# Walls that strengthen a screened potential

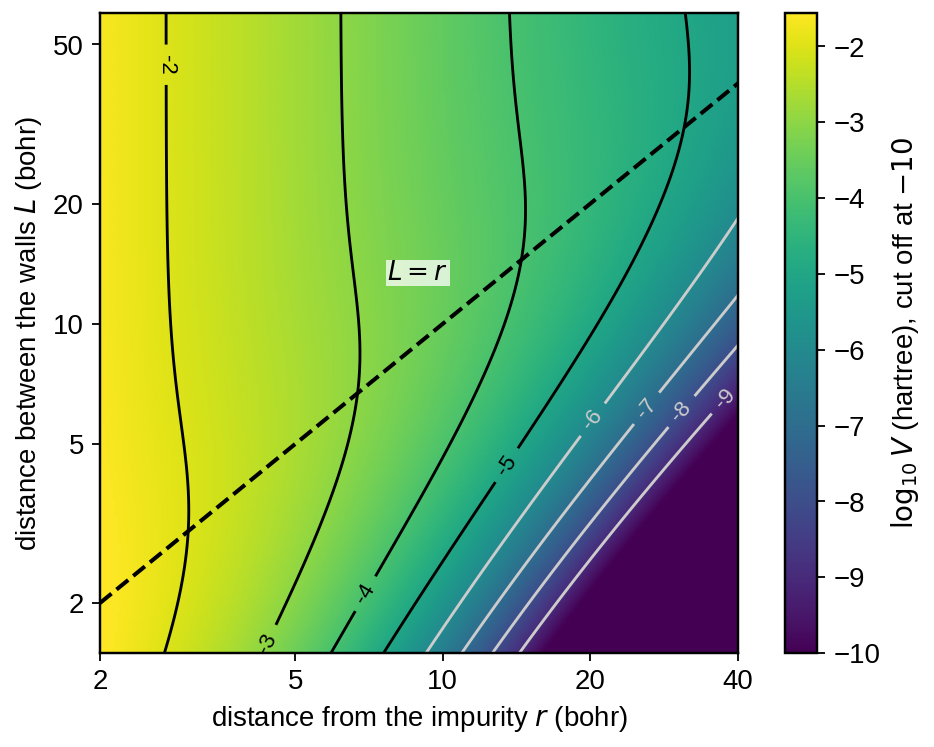

A unit point charge sits in a zero-thickness electron layer, midway between two ideal walls that no field line crosses. $V$ is its Thomas–Fermi potential in the layer, without Friedel oscillations. Follow three black contours down from the top edge to where they turn back.

| $\log_{10}V$ | $r$ at top edge (bohr) | $r$ at the turn (bohr) |
|---|---|---|
| −2 | 2.7 | 3.0 |
| −3 | 6.2 | 6.8 |
| −4 | 13.7 | 14.8 |

## What the shifts are worth

Along the top edge, $V$ falls tenfold between 6.2 and 13.7 bohr, roughly as $r^{-2.9}$. At 6.8 bohr it is therefore $(6.2/6.8)^{2.9}\approx0.76$ of $10^{-3}$ hartree. Bringing the walls in to the turn restores the full $10^{-3}$: a gain of about 30%.

## Why the gain exists

The induced charge density is $-V/\pi$ in atomic units, and screening is complete for every wall distance $L$. Hence

$$\int V\,d^2r=\pi$$

whatever $L$ is. Confining the field lines makes the far potential decay exponentially, so the area lost there must reappear closer in. Very near the charge, distant walls hardly matter; the relative gain shows at intermediate $r$. Compare the turns with the dashed line to see which length sets that range.